\section*{Two-square-well transition temperature and the structure of the McMillan formula}

\subsection*{Statement}

The transition temperature $T_c$ of an isotropic phonon-mediated superconductor follows in closed form from the linearized Eliashberg equations once the gap is reduced to two amplitudes, one for low and one for high energies. Units with $\hbar=k_B=1$ are used, so that frequencies and temperatures are energies. The electron-phonon interaction is described by a spectral function $\alpha^2F(\omega)\ge0$ that vanishes above a highest phonon energy $\omega_0$. It defines the coupling constant, a normalized average over phonon energies and the logarithmic mean energy:
\begin{equation}\label{eq:def}
\lambda=2\int_0^{\omega_0}\frac{\alpha^2F(\omega)}{\omega}\,d\omega,\qquad
\langle f\rangle=\frac{2}{\lambda}\int_0^{\omega_0}\frac{\alpha^2F(\omega)}{\omega}f(\omega)\,d\omega,\qquad
\omega_{\log}=e^{\langle\ln\omega\rangle}.
\end{equation}
The Coulomb repulsion is a dimensionless constant $\mu>0$ that acts up to an electronic energy $E$. Its pseudopotential at a cutoff $W$ and a numerical constant $C$ are defined by
\begin{equation}\label{eq:mustar}
\mu^*(W)=\frac{\mu}{1+\mu\ln(E/W)},\qquad C=\frac{2e^{\gamma}}{\pi}=1.134,
\end{equation}
where $\gamma$ is Euler's constant. The following results hold under the premises P1 to P4 listed below.

\textbf{Result 1 (two square wells).} If the phonon kernel is constant below a cutoff $\omega_c$, the renormalization factor below that cutoff is $Z=1+\lambda$, and for $\lambda>\mu^*(\omega_c)$
\begin{equation}\label{eq:well}
T_c=C\,\omega_c\exp\left[-\frac{1+\lambda}{\lambda-\mu^*(\omega_c)}\right].
\end{equation}

\textbf{Result 2 (two-step trial gap).} If the energy dependence of the kernel is kept and the real part of the gap is taken to have one step at $\omega_0$, then, with $\mu^*=\mu^*(\omega_0)$ and provided the denominator is positive,
\begin{equation}\label{eq:step}
T_c=C\,\omega_0\exp\left[-\frac{1+\lambda+a\lambda}{\lambda-\mu^*(1+b\lambda)}\right],
\end{equation}
where
\begin{equation}\label{eq:ab}
a=\left\langle\ln\left(1+\frac{\omega_0}{\omega}\right)\right\rangle,\qquad
b=\left\langle\ln\left(1+\frac{\omega}{\omega_0}\right)\right\rangle.
\end{equation}
Omitting $a$ and taking $b$ to first order in $\omega/\omega_0$ gives McMillan's truncated form,
\begin{equation}\label{eq:trunc}
T_c=C\,\omega_0\exp\left[-\frac{1+\lambda}{\lambda-\mu^*\left(1+\lambda\langle\omega\rangle/\omega_0\right)}\right].
\end{equation}

\textbf{Result 3 (structure of the McMillan formula).} Equation \eqref{eq:step} is identical to
\begin{equation}\label{eq:struct}
T_c=\frac{\omega_{\log}}{A}\exp\left[-\frac{B\,(1+\lambda)}{\lambda-\mu^*(1+b\lambda)}\right],\qquad
A=\frac{e^{b}}{C},\qquad B=1+\frac{a\mu^*(1+b\lambda)}{1+\lambda}.
\end{equation}
The McMillan formula with logarithmic prefactor is this form with $A$, $B$ and $b$ replaced by three independent fit constants $A_f$, $B_f$ and $b_f$:
\begin{equation}\label{eq:fit}
T_c=\frac{\omega_{\log}}{ 1.2 }\exp\left[-\frac{ 1.04\,(1+\lambda)}{\lambda-\mu^*(1+ 0.62\,\lambda)}\right].
\end{equation}
The proof establishes the form \eqref{eq:struct}; the three constants in \eqref{eq:fit} are taken as given.

\subsection*{Premises}

\textbf{P1.} The metal is isotropic, its electronic density of states is constant, and vertex corrections are omitted. With the Matsubara energies $\varepsilon_n=(2n+1)\pi T$, the renormalization factor $Z_n$ and the gap $\Delta_n$ obey the linearized Eliashberg equations
\begin{equation}\label{eq:Z}
Z_n=1+\frac{\pi T}{\varepsilon_n}\sum_{m}\lambda(n-m)\,\mathrm{sgn}\,\varepsilon_m,
\end{equation}
\begin{equation}\label{eq:gap}
Z_n\Delta_n=\pi T\sum_{m}\Big[\lambda(n-m)-\mu\,\theta(E-|\varepsilon_m|)\Big]\frac{\Delta_m}{|\varepsilon_m|}.
\end{equation}
The sums run over all integers, $\theta$ is the unit step, and the phonon kernel is
\begin{equation}\label{eq:kernel}
\lambda(n-m)=\lambda\left\langle\frac{\omega^2}{\omega^2+(\varepsilon_n-\varepsilon_m)^2}\right\rangle,
\end{equation}
so that $\lambda(0)=\lambda$. Both $Z_n$ and $\Delta_n$ are even in $\varepsilon_n$. The transition temperature is the highest $T$ at which \eqref{eq:gap} has a nonzero solution.

\textbf{P2.} The quantities $\lambda$ and $\langle\ln\omega\rangle$ are finite, and the energy scales are separated: $T$ is small compared with $\omega_c$ and with the phonon energies that carry the average, and $\omega_c$ and $\omega_0$ are small compared with $E$. Terms that vanish with these ratios are dropped.

\textbf{P3 (for Result 1).} In \eqref{eq:Z}, $\lambda(n-m)=\lambda$ for energy transfers $|\varepsilon_n-\varepsilon_m|<\omega_c$, and $Z_n$ is set to $1$ for $|\varepsilon_n|>\omega_c$. In \eqref{eq:gap}, $\lambda(n-m)=\lambda$ when both $|\varepsilon_n|$ and $|\varepsilon_m|$ lie below $\omega_c$, and it is zero otherwise. The attraction of width $\omega_c$ and the repulsion of width $E$ are the two square wells.

\textbf{P4 (for Results 2 and 3).} The kernel \eqref{eq:kernel} is kept. The real part of the gap at real energy $x$ is the trial function $D(x)=\Delta_<$ for $|x|<\omega_0$ and $D(x)=\Delta_>$ for $|x|>\omega_0$. The two amplitudes are fixed by imposing \eqref{eq:gap} in the two limits $\varepsilon_n\to0$ and $\varepsilon_n\to\infty$, the first of which stands for the lowest Matsubara energy $\pi T$ under P2. The equation is not imposed between these limits, and $T_c$ in Results 2 and 3 is the temperature defined by this matching.

\subsection*{Proof of Result 1}

\textbf{Step 1: the renormalization factor.} Take $n\ge0$ in \eqref{eq:Z} and put $k=n-m$. Terms with $k\le n$ have $\varepsilon_m>0$ and enter with a plus sign; terms with $k\ge n+1$ enter with a minus sign. The kernel \eqref{eq:kernel} is even in $k$ and falls as $k^{-2}$, so the sum converges absolutely and the terms with $k\le-n-1$ cancel those with $k\ge n+1$. Since $\pi T/\varepsilon_n=1/(2n+1)$,
\begin{equation}\label{eq:Zsum}
Z_n=1+\frac{1}{2n+1}\sum_{k=-n}^{n}\lambda(k).
\end{equation}
For $n=0$ the sum has the single term $\lambda$, and for $n\to\infty$ it stays bounded. The full kernel therefore gives
\begin{equation}\label{eq:Zlim}
Z_0=1+\lambda,\qquad \lim_{n\to\infty}Z_n=1.
\end{equation}
The largest energy transfer in \eqref{eq:Zsum} is $2\pi nT$, which is less than $\varepsilon_n$. For $\varepsilon_n<\omega_c$, premise P3 thus makes all $2n+1$ terms equal to $\lambda$, and $Z_n=1+\lambda$ throughout the inner well.

\textbf{Step 2: the logarithmic sum.} Let $N$ be the number of positive Matsubara energies below a cutoff $W$; it differs from $W/(2\pi T)$ by at most $1/2$. The recurrence $\psi(z+1)=\psi(z)+1/z$ of the digamma function gives
\begin{equation}\label{eq:digamma}
S(W)\equiv\pi T\sum_{|\varepsilon_m|<W}\frac{1}{|\varepsilon_m|}
=\sum_{m=0}^{N-1}\frac{1}{m+\frac12}
=\psi\left(N+\tfrac12\right)-\psi\left(\tfrac12\right).
\end{equation}
With $\psi(\tfrac12)=-\gamma-2\ln2$ and $\psi(N+\tfrac12)=\ln N+O(N^{-2})$, the sum tends to $\ln(4e^{\gamma}N)$. For $W\gg T$, therefore,
\begin{equation}\label{eq:S}
S(W)=\ln\frac{CW}{T}.
\end{equation}

\textbf{Step 3: the two amplitudes.} Under P3 the right side of \eqref{eq:gap} takes one value for all $|\varepsilon_n|<\omega_c$ and another for all $|\varepsilon_n|>\omega_c$. The same is true of $Z_n$, so every solution consists of two constants, $\Delta_<$ inside the inner well and $\Delta_>$ outside it. By \eqref{eq:S}, the inner energies contribute the weight $L=\ln(C\omega_c/T)$ to the sum, and those between $\omega_c$ and $E$ contribute $\ell=S(E)-S(\omega_c)=\ln(E/\omega_c)$. The gap equation becomes
\begin{equation}\label{eq:in}
(1+\lambda)\Delta_<=\lambda L\Delta_<-\mu\,(L\Delta_<+\ell\Delta_>),
\end{equation}
\begin{equation}\label{eq:out}
\Delta_>=-\mu\,(L\Delta_<+\ell\Delta_>).
\end{equation}
Solving \eqref{eq:out} for the outer amplitude gives
\begin{equation}\label{eq:ratio}
\Delta_>=-\frac{\mu}{1+\mu\ell}\,L\Delta_<=-\mu^*(\omega_c)\,L\Delta_<.
\end{equation}
The two amplitudes have opposite signs, so the outer energies cancel part of the repulsion and reduce $\mu$ to $\mu^*$. The Coulomb term in \eqref{eq:in} is the right side of \eqref{eq:out} and hence equals $-\mu^*(\omega_c)L\Delta_<$. A nonzero solution needs $\Delta_<\ne0$, because of \eqref{eq:ratio}, and division by $\Delta_<$ leaves
\begin{equation}\label{eq:Lwell}
1+\lambda=\left[\lambda-\mu^*(\omega_c)\right]L.
\end{equation}
Since $L>0$ under P2, a solution requires $\lambda>\mu^*(\omega_c)$. Inserting the resulting $L$ in $T=C\omega_ce^{-L}$ proves \eqref{eq:well}.

\subsection*{Proof of Result 2}

\textbf{Step 4: the trial gap at the Matsubara energies.} From here on $L=\ln(C\omega_0/T)$, $\ell=\ln(E/\omega_0)$ and $\mu^*=\mu^*(\omega_0)$. The gap is analytic in the upper half of the complex energy plane and real on the imaginary axis. Its values there follow from its bounded real part $D(x)$ by Poisson's integral for the half plane:
\begin{equation}\label{eq:poisson}
\Delta_m=\frac{2}{\pi}\int_0^\infty\frac{|\varepsilon_m|\,D(x)}{x^2+\varepsilon_m^2}\,dx
=\Delta_>+(\Delta_<-\Delta_>)\,\frac{2}{\pi}\arctan\frac{\omega_0}{|\varepsilon_m|}.
\end{equation}
This function tends to $\Delta_<$ as $\varepsilon_m\to0$ and to $\Delta_>$ as $\varepsilon_m\to\infty$. Sums over it are evaluated with the partial-fraction expansion of the hyperbolic tangent,
\begin{equation}\label{eq:tanh}
2T\sum_m\frac{1}{x^2+\varepsilon_m^2}=\frac{t(x)}{x},\qquad t(x)=\tanh\frac{x}{2T}.
\end{equation}
Substituting $y=x/2T$, integrating by parts and using the definite integral $\int_0^\infty\ln y\,\mathrm{sech}^2y\,dy=-\ln(4e^\gamma/\pi)$ gives, for $\omega_0\gg T$,
\begin{equation}\label{eq:tanhint}
\int_0^{\omega_0}\frac{t(x)}{x}\,dx=\ln\frac{\omega_0}{2T}+\ln\frac{4e^\gamma}{\pi}=L.
\end{equation}

\textbf{Step 5: the Coulomb sum.} The constant part $\Delta_>$ of \eqref{eq:poisson} contributes $\Delta_>S(E)=\Delta_>(L+\ell)$ to the Coulomb sum in \eqref{eq:gap}. The terms that come from the arctangent fall as $\varepsilon_m^{-2}$, so extending their sum beyond $E$ changes it by an amount of order $\omega_0/E$, which P2 drops. Writing the arctangent as the integral over $0<x<\omega_0$ and using \eqref{eq:tanh} and \eqref{eq:tanhint}, one finds that these terms add up to $(\Delta_<-\Delta_>)L$. Together,
\begin{equation}\label{eq:coul}
\pi T\sum_{|\varepsilon_m|<E}\frac{\Delta_m}{|\varepsilon_m|}=L\Delta_<+\ell\Delta_>,
\end{equation}
which is the same combination as in Step 3.

\textbf{Step 6: the phonon sum.} For $\varepsilon_n\to\infty$ the phonon term of \eqref{eq:gap} vanishes, because $\lambda(k)$ is summable and $\Delta_m/|\varepsilon_m|$ tends to zero. For $\varepsilon_n\to0$ it equals $\lambda\langle P(\omega)\rangle$, where, by \eqref{eq:kernel} and \eqref{eq:poisson},
\begin{equation}\label{eq:P}
P(\omega)=\pi T\sum_m\frac{\omega^2}{\omega^2+\varepsilon_m^2}\,\frac{\Delta_m}{|\varepsilon_m|}
=\int_0^\infty D(x)K(x)\,dx,
\end{equation}
\begin{equation}\label{eq:K}
K(x)=2T\sum_m\frac{\omega^2}{(\omega^2+\varepsilon_m^2)(x^2+\varepsilon_m^2)}
=\frac{\omega^2}{\omega^2-x^2}\left[\frac{t(x)}{x}-\frac{t(\omega)}{\omega}\right].
\end{equation}
The last form follows from partial fractions in $\varepsilon_m^2$ and two applications of \eqref{eq:tanh}. It can be rearranged as
\begin{equation}\label{eq:Ksplit}
K(x)=t(x)\left[\frac1x-\frac{1}{\omega+x}\right]+\frac{\omega\,[t(x)-t(\omega)]}{\omega^2-x^2}.
\end{equation}
The second term is regular at $x=\omega$. For $T\ll\omega$ its numerator is exponentially small unless $x$ is of order $T$, where the term is of order $1/\omega$; its integral is thus of order $T/\omega$ and is dropped. For the same reason $t(x)$ may be replaced by $1$ where it multiplies $1/(\omega+x)$, and in the whole range $x>\omega_0$. With \eqref{eq:tanhint}, the two ranges give
\begin{equation}\label{eq:ranges}
\int_0^{\omega_0}K\,dx=L-\ln\left(1+\frac{\omega_0}{\omega}\right),\qquad
\int_{\omega_0}^\infty K\,dx=\ln\left(1+\frac{\omega}{\omega_0}\right).
\end{equation}
Averaging over the phonon energies with the definitions \eqref{eq:ab} yields
\begin{equation}\label{eq:Pav}
\lambda\langle P\rangle=\lambda\left[(L-a)\Delta_<+b\Delta_>\right].
\end{equation}

\textbf{Step 7: matching.} By \eqref{eq:Zlim}, \eqref{eq:coul} and \eqref{eq:Pav}, the gap equation in the two limits of P4 reads
\begin{equation}\label{eq:low}
(1+\lambda)\Delta_<=\lambda\left[(L-a)\Delta_<+b\Delta_>\right]-\mu\,(L\Delta_<+\ell\Delta_>),
\end{equation}
\begin{equation}\label{eq:high}
\Delta_>=-\mu\,(L\Delta_<+\ell\Delta_>).
\end{equation}
Equation \eqref{eq:high} has the form of \eqref{eq:out}, so again $\Delta_>=-\mu^*L\Delta_<$, and the Coulomb term of \eqref{eq:low} has this same value. Substitution and division by $\Delta_<$ give $1+\lambda=\lambda(L-a)-b\lambda\mu^*L-\mu^*L$, that is,
\begin{equation}\label{eq:L}
L=\frac{1+\lambda+a\lambda}{d},\qquad d=\lambda-\mu^*(1+b\lambda).
\end{equation}
A positive $L$ requires $d>0$, and $T=C\omega_0e^{-L}$ is then \eqref{eq:step}. The product $b\lambda\mu^*$ in the denominator comes from the term $\lambda b\Delta_>$ of \eqref{eq:low}: the repulsion reverses the sign of the gap above $\omega_0$, and the tail of the phonon kernel couples this reversed gap back to low energies. The square-well kernel has no such tail, and \eqref{eq:L} reduces to \eqref{eq:Lwell} for $a=b=0$ and $\omega_c=\omega_0$.

\textbf{Step 8: the truncated form.} Two further simplifications lead to \eqref{eq:trunc}. The first keeps, in the first integral of \eqref{eq:ranges}, the term $L$ that grows as $T\to0$ and omits the constant, which amounts to $a\to0$. The second expands the logarithm in $b$ to first order. Since $u-u^2/2\le\ln(1+u)\le u$ for $u\ge0$,
\begin{equation}\label{eq:bound}
\frac{\langle\omega\rangle}{\omega_0}-\frac{\langle\omega^2\rangle}{2\omega_0^2}\le b\le\frac{\langle\omega\rangle}{\omega_0},
\end{equation}
and the expansion replaces $b$ by its upper bound. With both changes \eqref{eq:step} becomes \eqref{eq:trunc}. The omission of $a$ leaves the denominator unchanged, but by \eqref{eq:L} it multiplies $T_c$ by $\exp(a\lambda/d)$. This factor exceeds $2$, because $d<\lambda$ and because $\omega\le\omega_0$ implies $a\ge\ln2$.

\subsection*{Proof of Result 3}

\textbf{Step 9: moving the constant into the prefactor.} The two logarithms in \eqref{eq:ab} differ by $\ln(\omega_0/\omega)$, so that
\begin{equation}\label{eq:wlog}
a-b=\ln\frac{\omega_0}{\omega_{\log}},\qquad \omega_0e^{-a}=\omega_{\log}\,e^{-b}.
\end{equation}
The definition of $d$ gives $a\lambda=ad+a\mu^*(1+b\lambda)$, which turns \eqref{eq:L} into
\begin{equation}\label{eq:regroup}
L=a+\frac{1+\lambda+a\mu^*(1+b\lambda)}{d}=a+\frac{B\,(1+\lambda)}{d}.
\end{equation}
In $T_c=C\omega_0e^{-L}$ the first term produces the prefactor $C\omega_0e^{-a}$, which equals $\omega_{\log}/A$ by \eqref{eq:wlog}. This proves \eqref{eq:struct}. The logarithmic mean thus enters through the upper end of the pairing logarithm, which each phonon cuts off at an energy set by its own $\omega$. From $0<b\le\ln2$ and $a>0$ follow the ranges $1/C<A\le2/C$ and $B>1$. Each of the three constants of \eqref{eq:fit} lies in the range of the coefficient that it replaces.

\subsection*{Numerical illustration: a model of molybdenum}

Molybdenum is represented by a model metal with the given transition temperature $T_c=0.92$ K, or 0.0793 meV. The other parameters are assumed: a highest phonon energy $\omega_0=30$ meV, an electronic cutoff $E=6$ eV, a repulsion $\mu=0.4$, and the spectral shape $\alpha^2F(\omega)=\lambda\,\omega^2/\omega_0^2$ below $\omega_0$. The coupling constants obtained below are therefore those of the model. The scale ratios of P2 are $\omega_0/T_c=378$ and $E/\omega_0=200$.

With $u=\omega/\omega_0$, the average in \eqref{eq:def} has the weight $2u\,du$ on $0<u<1$. Elementary integration, together with \eqref{eq:wlog} for $a$, gives
\begin{equation}\label{eq:moments}
\frac{\langle\omega\rangle}{\omega_0}=\frac23,\qquad
\omega_{\log}=\omega_0e^{-1/2},\qquad
b=\int_0^12u\ln(1+u)\,du=\frac12,\qquad a=1.
\end{equation}
Hence $\omega_{\log}=18.2$ meV. The choice $\omega_c=\omega_0$ gives all four formulas the same pseudopotential, $\mu^*=0.128$, and the given temperature corresponds to $L=6.06$.

Equation \eqref{eq:L} is linear in $\lambda$ after multiplication by $d$, and the same holds for the logarithm of \eqref{eq:fit}. With $L_f=\ln[\omega_{\log}/(A_fT_c)]=5.25$, their solutions are, respectively,
\begin{equation}\label{eq:invert}
\lambda=\frac{1+\mu^*L}{L(1-b\mu^*)-1-a},\qquad
\lambda=\frac{B_f+\mu^*L_f}{L_f(1-b_f\mu^*)-B_f}.
\end{equation}
The first expression covers \eqref{eq:well} with $(a,b)=(0,0)$, \eqref{eq:trunc} with $(a,b)=(0,\tfrac23)$ and \eqref{eq:step} with $(a,b)=(1,\tfrac12)$. The table lists the coupling that each formula needs to reproduce the given $T_c$, and the temperature that each yields at the coupling found from \eqref{eq:step}.

\begin{center}
\begin{tabular}{lcc}
\hline
Formula & $\lambda$ for $T_c=0.92$ K & $T_c$ in K at $\lambda=0.484$\\
\hline
Two square wells, \eqref{eq:well} & 0.351 & 6.09\\
Truncated form, \eqref{eq:trunc} & 0.391 & 3.51\\
Two-step gap, \eqref{eq:step} & 0.484 & 0.920\\
McMillan formula, \eqref{eq:fit} & 0.451 & 1.36\\
\hline
\end{tabular}
\end{center}

The two-step solution has $Z_0=1.48$ and $\Delta_>/\Delta_<=-0.777$. Its coefficients in \eqref{eq:struct} are $A=1.45$, $B=1.11$ and $b=\tfrac12$, in place of the constants 1.2, 1.04 and 0.62 of \eqref{eq:fit}. At its coupling, the tail term $b\lambda\mu^*$ lowers the square-well temperature by a factor of 1.49, and the constant $a$ lowers it by the further and larger factor $\exp(a\lambda/d)=4.44$. The two factors together take the model from 6.09 K to the given 0.92 K.

Compared with the square-well and truncated forms, which both omit $a$, the two-step result \eqref{eq:step} lies much closer to the McMillan formula \eqref{eq:fit}, and slightly below it, over the whole range of couplings in the figure. The curves show $T_c$ against $\lambda$ for the model spectrum at fixed $\omega_0=30$ meV and $\mu^*=0.128$. Their crossings with the horizontal line at $T_c=0.92$ K give the couplings in the table, and those with the vertical line at $\lambda=0.484$ give its temperatures.

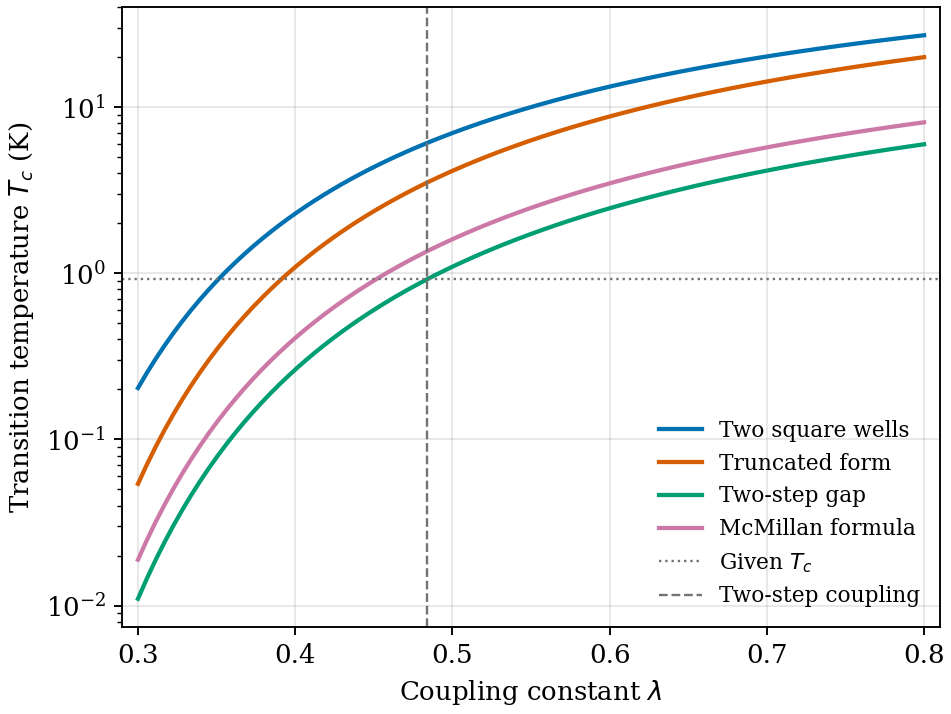

